\paragraph{What is being averaged.}
Two spins $\mathbf S_1,\mathbf S_2$ (in units of $\hbar$) have exchange energy $J$ and Zeeman-energy difference $\Delta$. In the frame rotating at their mean Larmor frequency,
\begin{equation}
H=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)+\tfrac12\Delta\,(S_{1z}-S_{2z}).
\end{equation}
The exchange is a square pulse of length $t$ and area $\theta=Jt/\hbar$. Noise replaces $J$ by $J(1+\eta)$, where $\eta$ is constant during each gate and has mean zero and standard deviation $r=\sigma_J/J\ll1$. We take $\Delta$ as noise-free and single-qubit $z$ rotations as error-free. The assumption to be dropped is the Ising limit, $J/\Delta\to0$.

Let $U_0$ and $U$ be the propagators without and with noise, and $V=U_0^\dagger U$. The standard formula for a unitary error in four dimensions gives the fidelity, averaged over pure input states, as $(4+|\mathrm{Tr}\,V|^2)/20$. To first order $V=e^{-i\eta G}$, with
\begin{equation}
G=\frac{J}{\hbar}\int_0^t U_0^\dagger(t')\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)U_0(t')\,dt'.
\end{equation}
Expanding the trace and averaging over $\eta$ gives the infidelity to order $r^2$:
\begin{equation}\label{eq:var}
\mathcal I=\tfrac45\,r^2\,\mathrm{Var}\,G,\qquad
\mathrm{Var}\,G=\tfrac14\mathrm{Tr}\,G^2-\left(\tfrac14\mathrm{Tr}\,G\right)^2 .
\end{equation}

\paragraph{Where the Ising limit enters.}
The parallel spin states have zero energy. With Pauli matrices $\tau_x,\tau_y,\tau_z$ on the pair $|{\uparrow\downarrow}\rangle,|{\downarrow\uparrow}\rangle$, the remaining block is
\begin{equation}
H_{\rm ap}=-\tfrac12J+\tfrac12J\tau_x+\tfrac12\Delta\,\tau_z .
\end{equation}
The Ising limit discards the flip-flop term $J\tau_x/2$, and with it the noise on that term. Then $G$ has eigenvalues $0,0,-\theta/2,-\theta/2$ and variance $\theta^2/16$. The CZ gate, with $\theta=\pi$, has
\begin{equation}
\mathcal I_{\rm Ising}=\frac{\pi^2r^2}{20}.
\end{equation}
For $\Delta=0$ the eigenvalues are instead $0,0,0,-\theta$ and the variance is $3\theta^2/16$. This gives $3\pi^2r^2/80$ for root-SWAP ($\theta=\pi/2$) and $3\pi^2r^2/20$ for SWAP ($\theta=\pi$). In all three cases the noise commutes with the Hamiltonian, so $G$ is fixed by the pulse area and, at fixed $r$, the gate speed drops out.

\paragraph{Which pulses still make a CZ.}
Keep the flip-flop term and define $\Omega=\sqrt{J^2+\Delta^2}$, $s=J/\Omega$, $\beta=\Omega t/2\hbar$ and the unit vector $\mathbf m=(J,0,\Delta)/\Omega$. The block propagator is
\begin{equation}\label{eq:prop}
U_{0,\rm ap}=e^{i\theta/2}\left(\cos\beta-i\sin\beta\;\mathbf m\cdot\vec\tau\right).
\end{equation}
Antiparallel spins are exchanged with probability $s^2\sin^2\beta$, which vanishes for $\beta=n\pi$, $n=1,2,\dots$ With $\theta=\pi$, both antiparallel states then acquire the factor $i(-1)^n$, and a $z$ rotation of each spin turns the gate into $\mathrm{diag}(1,1,1,-1)$. Since $s=\theta/2\beta$, these synchronised pulses have
\begin{equation}\label{eq:sync}
s=\frac1{2n},\qquad J=\frac{\Delta}{\sqrt{4n^2-1}},\qquad t=\frac{h}{2\Delta}\sqrt{4n^2-1}.
\end{equation}

\paragraph{The discarded noise does not average away.}
In the block, $G=\tfrac12\theta(-1+\mathbf v\cdot\vec\tau)$, where $\mathbf v\cdot\vec\tau$ is the time average of $U_0^\dagger\tau_xU_0$. The component of the $x$ axis along $\mathbf m$ has length $s$ and is conserved. The perpendicular component has length $\sqrt{1-s^2}$ and turns through the angle $2\beta$, so averaging shortens it by $|\sin\beta|/\beta$. Hence
\begin{equation}
v^2=s^2+(1-s^2)\frac{\sin^2\beta}{\beta^2}.
\end{equation}
The eigenvalues of $G$ are $0,0,-\theta(1\pm v)/2$, and Eq.~(\ref{eq:var}) becomes
\begin{equation}
\mathcal I=\frac{\theta^2r^2}{20}\left(1+2v^2\right).
\end{equation}
The Ising result is the case $v=0$, and the SWAP family is $v=1$. A synchronised CZ has $v=s=1/2n$, so
\begin{equation}\label{eq:result}
\mathcal I_n=\frac{\pi^2r^2}{20}\left(1+\frac1{2n^2}\right)
=\frac{\pi^2r^2}{20}\left[1+\frac{2}{1+(2\Delta t/h)^2}\right].
\end{equation}
The relative excess is $2J^2/(J^2+\Delta^2)$, whose leading term is $2(J/\Delta)^2$. At fixed $r$ and $\Delta$, the faster synchronised gate is therefore the worse one.

\paragraph{Why calibration does not remove it.}
Because $d\Omega/dJ=s$, the noise shifts the splitting of the two antiparallel eigenstates by $sJ\eta$, producing a relative phase $\pi\eta/2n$ of zero mean. A small fixed corrective rotation adds a constant operator to $\eta G$. Its cross term with $\eta G$ averages to zero and its own variance is non-negative, so it cannot lower Eq.~(\ref{eq:result}) at order $r^2$.

\paragraph{Separating this from higher orders in $r$.}
For a synchronised pulse, Eq.~(\ref{eq:prop}) gives $\mathrm{Tr}\,V=2+2e^{i\pi\eta/2}\cos\chi$, with $\chi=\tfrac{\pi}{2}\sqrt{4n^2+2\eta+\eta^2}-n\pi$. The infidelity at given $\eta$, without expansion, is
\begin{equation}\label{eq:full}
\mathcal I_n(\eta)=\tfrac15\left[3-\cos^2\chi-2\cos\chi\,\cos(\pi\eta/2)\right].
\end{equation}
Inserting $\chi\simeq\pi\eta/4n$ and expanding recovers Eq.~(\ref{eq:result}).

\paragraph{Size for a detuned Si-MOS CZ.}
Consider a model Si-MOS double dot whose exchange is switched on by detuning, with $r=$ 3\,\% at each operating point and an assumed $\Delta/h=$ 10~MHz. The Ising value is 444.1 parts per million (ppm). The table lists the pulses of Eq.~(\ref{eq:sync}) and the infidelity of Eq.~(\ref{eq:result}); the last column averages Eq.~(\ref{eq:full}) over Gaussian $\eta$.

\begin{center}
\begin{tabular}{cccccc}
$n$ & $J/h$ (MHz) & $t$ (ns) & excess (\%) & $\mathcal I_n$ (ppm) & Gaussian average (ppm)\\
\hline
1 & 5.77 & 86.6 & 50.0 & 666.2 & 665.5\\
2 & 2.58 & 194 & 12.5 & 499.6 & 499.3\\
3 & 1.69 & 296 & 5.6 & 468.8 & 468.5\\
5 & 1.01 & 497 & 2.0 & 453.0 & 452.8\\
\end{tabular}
\end{center}

The last two columns differ by at most 0.11\,\%, less than a tenth of the smallest excess listed. The Ising limit is thus the larger source of error in the formula $\pi^2r^2/20$ for each of these pulses. The fastest synchronised gate has $3/2$ times the Ising infidelity. Bringing the excess below one percent requires $n\ge8$, which in this model means a gate of at least 798~ns.

The pulse length $t$ is varied in the figure at fixed $\theta=\pi$, $r=$ 3\,\% and $\Delta/h=$ 10~MHz, and the infidelity $\pi^2r^2(1+2v^2)/20$ falls from the SWAP value at $t\to0$, three times the Ising value, towards the Ising limit. The lower curve keeps only the conserved part, $v=s$, and is Eq.~(\ref{eq:result}) continued to all $t$. The two curves touch at the synchronised pulses, which alone make a CZ, and the points there are the Gaussian averages from the table.

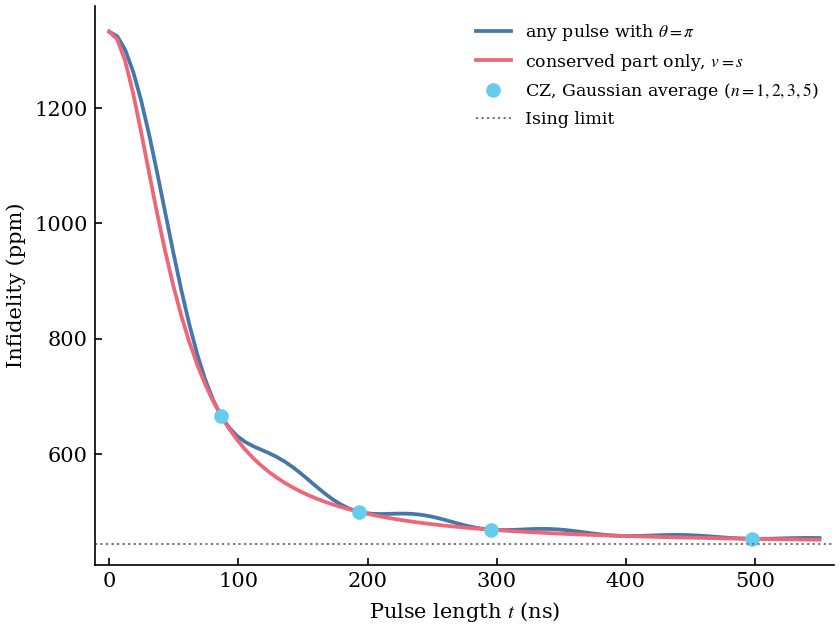

